\section*{Second R\'enyi entropy of a free-fermion chain from the swap operator}

\subsection*{Problem}

An open chain with an even number $L$ of sites holds $N=L/2$ spinless fermions in the ground state $\Psi$ of
\begin{equation}
H=-t\sum_{j=1}^{L-1}\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right),
\end{equation}
with an assumed hopping $t=1$~eV. Region $A$ contains $\ell=L/2$ sites, region $B$ the rest. The purity $P$ and the second R\'enyi entropy $S_2$, both pure numbers, are
\begin{equation}
P=\mathrm{Tr}\,\rho_A^2,\qquad S_2=-\ln P,\qquad \rho_A=\mathrm{Tr}_B\,|\Psi\rangle\langle\Psi| .
\end{equation}
A Monte Carlo run draws $M$ independent pairs of configurations, each member independently from $|\Psi|^2$, at an assumed cost of $\tau=1$~ms per pair. The target standard error of $S_2$ is $\delta=0.01$.

\begin{enumerate}
\item[(a)] Write $P$ as an average over pairs and find the standard error of $S_2$.
\item[(b)] Express $S_2$ and this error through the one-body correlation matrix.
\item[(c)] For $L=4$ and $A=\{1,2\}$, enumerate the estimator and check it against (b).
\item[(d)] For $L=24$, find $M$ and the run time when $A$ is the left half, and when $A$ is the set of odd sites.
\end{enumerate}

\subsection*{Solution}

\paragraph{Ground state.}
With $\theta_j=\pi j/(L+1)$, the orbitals and their energies are
\begin{equation}
\phi_k(j)=\sqrt{\frac{2}{L+1}}\,\sin k\theta_j,\qquad
\varepsilon_k=-2t\cos\frac{\pi k}{L+1},\qquad k=1,\dots,L .
\end{equation}
The lowest $N$ are filled. The gap $\varepsilon_{N+1}-\varepsilon_N=4t\sin[\pi/(2L+2)]$ is $1.24$~eV for $L=4$ and $0.251$~eV for $L=24$, so the ground state is unique. Its amplitudes do not depend on $t$.

For occupied sites $x_1<\dots<x_N$ the amplitude is $\det[\phi_k(x_r)]$. The ratio $\sin k\theta/\sin\theta$ is a polynomial of degree $k-1$ in $2\cos\theta$ with leading coefficient 1. The determinant therefore reduces to Vandermonde form; up to an overall sign,
\begin{equation}
\Psi=\left(\frac{2}{L+1}\right)^{N/2}\prod_r\sin\theta_{x_r}\prod_{r<s}2\left(\cos\theta_{x_r}-\cos\theta_{x_s}\right)>0 .
\label{eq:vdm}
\end{equation}

Label basis states by the occupation patterns $a$ of $A$ and $b$ of $B$, with particle numbers $n(a)$ and $n(b)$. Convention: creation operators of $A$ stand to the left of those of $B$, so that operators in $A$ act on the label $a$ alone. This reordering can change the sign of an amplitude but not its modulus. Hence $\Psi(a,b)$ is real and normalised, nonzero for $n(a)+n(b)=N$, and zero otherwise. Also
\begin{equation}
\rho_A(a,a')=\sum_b\Psi(a,b)\,\Psi(a',b).
\end{equation}

\paragraph{(a) Swap estimator.}
On two copies of the chain define
\begin{equation}
\mathrm{Swap}_A\,|a_1,b_1\rangle|a_2,b_2\rangle=|a_2,b_1\rangle|a_1,b_2\rangle .
\end{equation}
Take the expectation value and sum over $b_1$ and $b_2$ first:
\begin{equation}
\begin{aligned}
\langle\Psi\otimes\Psi|\mathrm{Swap}_A|\Psi\otimes\Psi\rangle
&=\sum_{a_1b_1a_2b_2}\Psi(a_1,b_1)\Psi(a_2,b_2)\Psi(a_2,b_1)\Psi(a_1,b_2)\\
&=\sum_{a_1a_2}\rho_A(a_1,a_2)\,\rho_A(a_2,a_1)=P .
\end{aligned}
\label{eq:swap}
\end{equation}
Introduce the sampling weight $W$ and the estimator $R$:
\begin{equation}
W=\Psi(a_1,b_1)^2\,\Psi(a_2,b_2)^2,\qquad
R=\frac{\Psi(a_2,b_1)\,\Psi(a_1,b_2)}{\Psi(a_1,b_1)\,\Psi(a_2,b_2)} .
\end{equation}
Terms with $W=0$ vanish in \eqref{eq:swap}, and the others equal $WR$. Thus
\begin{equation}
P=\langle R\rangle_W,\qquad S_2=-\ln\langle R\rangle_W .
\end{equation}
In the second moment the weight cancels the denominator:
\begin{equation}
Q\equiv\langle R^2\rangle_W=\sum_{W>0}\Psi(a_2,b_1)^2\,\Psi(a_1,b_2)^2 .
\label{eq:second}
\end{equation}
For a state that is nonzero at every $(a,b)$, the sum is unrestricted and factorises into two norms, giving $Q=1$.

At fixed $N$ the restriction matters. $W>0$ requires $N$ particles in each original configuration, and a nonzero term requires $N$ in each swapped one. Together these demand $n(a_1)=n(a_2)=n$. Within such a sector no amplitude vanishes, by \eqref{eq:vdm}, and the sum factorises:
\begin{equation}
Q=\sum_{n=0}^{\ell}p_n^2,\qquad p_n=\sum_{a:\,n(a)=n}\ \sum_b\Psi(a,b)^2 .
\label{eq:Q}
\end{equation}
Here $p_n$ is the probability of $n$ particles in $A$, so $Q$ is also the probability that $R\neq0$. Normalisation and the Cauchy--Schwarz inequality give $1/(\ell+1)\le Q\le1$.

The sample mean $\bar R$ of $M$ independent pairs has variance $(Q-P^2)/M$. To first order in $(\bar R-P)/P$, the standard error $\sigma$ of $-\ln\bar R$ equals the relative error of $\bar R$. For $\sigma\ll1$, therefore,
\begin{equation}
\sigma=\sqrt{\frac{Qe^{2S_2}-1}{M}},\qquad\text{and $\sigma=\delta$ needs}\quad M=\frac{Qe^{2S_2}-1}{\delta^2}.
\label{eq:M}
\end{equation}
For $Q=1$ and $S_2\gg1$ this becomes $\sigma\simeq e^{S_2}/\sqrt M$.

\paragraph{(b) Correlation matrix.}
Let $\nu_1,\dots,\nu_\ell$ be the eigenvalues of
\begin{equation}
C_{ij}=\langle c_i^\dagger c_j\rangle=\sum_{k=1}^N\phi_k(i)\,\phi_k(j),\qquad i,j\in A .
\label{eq:C}
\end{equation}
A Slater determinant obeys Wick's theorem, so $C$ fixes all expectation values in $A$. The mixed state in which the eigenmodes of $C$ are occupied independently, with probabilities $\nu_m$, also obeys Wick's theorem and has the same $C$. It is therefore $\rho_A$:
\begin{equation}
\rho_A=\bigotimes_{m=1}^{\ell}\mathrm{diag}(1-\nu_m,\ \nu_m),\qquad
S_2=-\sum_{m=1}^{\ell}\ln\left[\nu_m^2+(1-\nu_m)^2\right].
\label{eq:S2}
\end{equation}
The particle number in $A$ is the sum of these independent occupations, so $\sum_np_ne^{in\chi}=\prod_m(1-\nu_m+\nu_me^{i\chi})$. Parseval's theorem turns \eqref{eq:Q} into
\begin{equation}
Q=\frac1\pi\int_0^\pi d\chi\,\prod_{m=1}^{\ell}\left[1-4\nu_m(1-\nu_m)\sin^2\frac\chi2\right].
\label{eq:Qint}
\end{equation}
Equations \eqref{eq:S2} and \eqref{eq:Qint} supply both ingredients of \eqref{eq:M}.

\paragraph{(c) Four sites.}
With the occupied sites as subscripts, \eqref{eq:vdm} gives
\begin{equation}
\Psi_{12}=\Psi_{34}=\frac1{2\sqrt5},\qquad
\Psi_{13}=\Psi_{24}=\frac12,\qquad
\Psi_{14}=\Psi_{23}=\frac1{\sqrt5}.
\end{equation}
Then $p_0=p_2=0.050$, $p_1=0.900$, and \eqref{eq:Q} gives $Q=0.815$.

Pairs with unequal $n$ have $R=0$. Pairs with equal $n$ that share $a$ or $b$ have $R=1$. Four ordered pairs remain: the swap turns $(13,24)$ into $(23,14)$ and back, and likewise with the copies interchanged.
\begin{center}
\begin{tabular}{lcc}
\hline
Pairs & $R$ & Total weight\\
\hline
unequal $n$ & $0$ & $0.185$\\
equal $n$, shared $a$ or $b$ & $1$ & $0.610$\\
$(13,24)$, $(24,13)$ & $4/5$ & $0.125$\\
$(14,23)$, $(23,14)$ & $5/4$ & $0.080$\\
\hline
\end{tabular}
\end{center}
The moments of this distribution are $\langle R\rangle_W=0.810$ and $\langle R^2\rangle_W=0.815$. The second agrees with \eqref{eq:Q}; the first gives $S_2=0.2107$.

Check: \eqref{eq:C} gives $C_{11}=C_{22}=1/2$ and $C_{12}=1/\sqrt5$, so $\nu_\pm=1/2\pm1/\sqrt5$. Each mode contributes $\nu_\pm^2+(1-\nu_\pm)^2=9/10$, and
\begin{equation}
S_2=-2\ln\frac9{10}=0.2107,
\end{equation}
equal to the swap result. By \eqref{eq:M} the target needs $M=2420$ pairs, a run time $M\tau=2.42$~s.

\paragraph{(d) Longer chain.}
Now $\ell=12$. For the left half, diagonalise \eqref{eq:C} numerically. The four eigenvalues nearest $1/2$ are
\begin{equation}
0.00109,\qquad 0.13084,\qquad 0.86916,\qquad 0.99891.
\end{equation}
The table below uses all $\ell$ eigenvalues in \eqref{eq:S2} and \eqref{eq:Qint}.

For the odd sites, use $\phi_{L+1-k}(j)=(-1)^{j+1}\phi_k(j)$. For odd $i$ and $j$, filled and empty orbitals contribute equally to the completeness sum $\sum_{k=1}^L\phi_k(i)\phi_k(j)=\delta_{ij}$. Hence $C_{ij}=\delta_{ij}/2$, every $\nu_m=1/2$, and $p_n=2^{-\ell}\binom{\ell}{n}$. It follows that
\begin{equation}
S_2=\ell\ln2,\qquad Q=4^{-\ell}\binom{2\ell}{\ell},\qquad
M=\frac1{\delta^2}\left[\binom{2\ell}{\ell}-1\right].
\end{equation}
\begin{center}
\begin{tabular}{lcc}
\hline
 & Left half & Odd sites\\
\hline
$S_2$ & $0.520$ & $8.32$\\
$P$ & $0.594$ & $2.44 \times 10^{-4}$\\
$Q$ & $0.621$ & $0.161$\\
$Qe^{2S_2}-1$ & $0.758$ & $2.70 \times 10^{6}$\\
$M$ & $7580$ & $2.70 \times 10^{10}$\\
$M\tau$ (s) & $7.58$ & $2.70 \times 10^{7}$\\
\hline
\end{tabular}
\end{center}
For the same state and the same number of sites in $A$, the two run times differ by a factor $3.57 \times 10^{6}$.

For the odd sites at large $\ell$, Stirling's formula gives $Q\simeq(\pi\ell)^{-1/2}$, so
\begin{equation}
\sigma\simeq\frac{e^{S_2}}{(\pi\ell)^{1/4}\sqrt M}.
\end{equation}
Number conservation lowers the error by a power of $\ell$, while the number of pairs at fixed $\delta$ grows exponentially, as $4^\ell/\sqrt{\pi\ell}$.

The number of pairs $M$ needed for $\delta=0.01$ is plotted against $\ell=L/2$, with the formulas for the odd sites continued between integer $\ell$. The exact result approaches the Stirling form $4^\ell/(\delta^2\sqrt{\pi\ell})$ and lies below the value $(4^\ell-1)/\delta^2$ that $Q=1$ would give, but only by a factor 6.2 at $\ell=12$. For the left half, the two points from (c) and (d) show $M$ rising merely from 2420 at $\ell=2$ to 7580 at $\ell=12$.

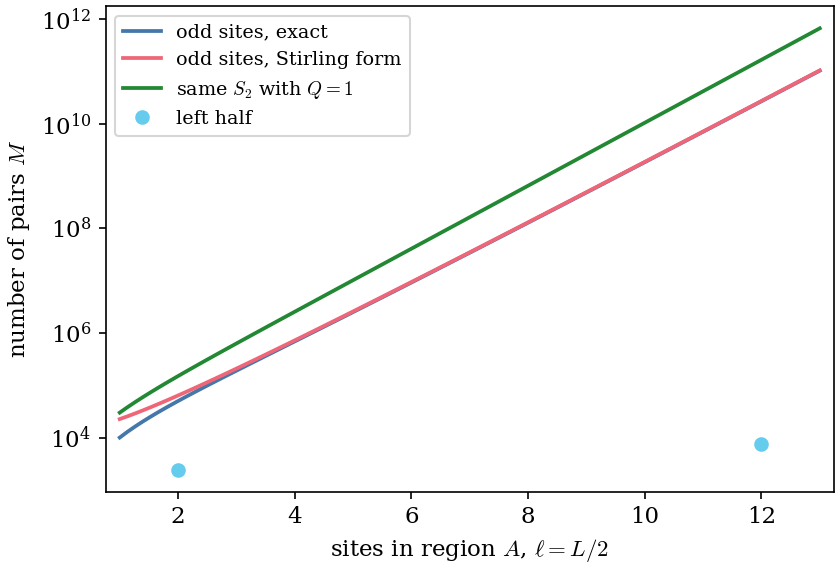

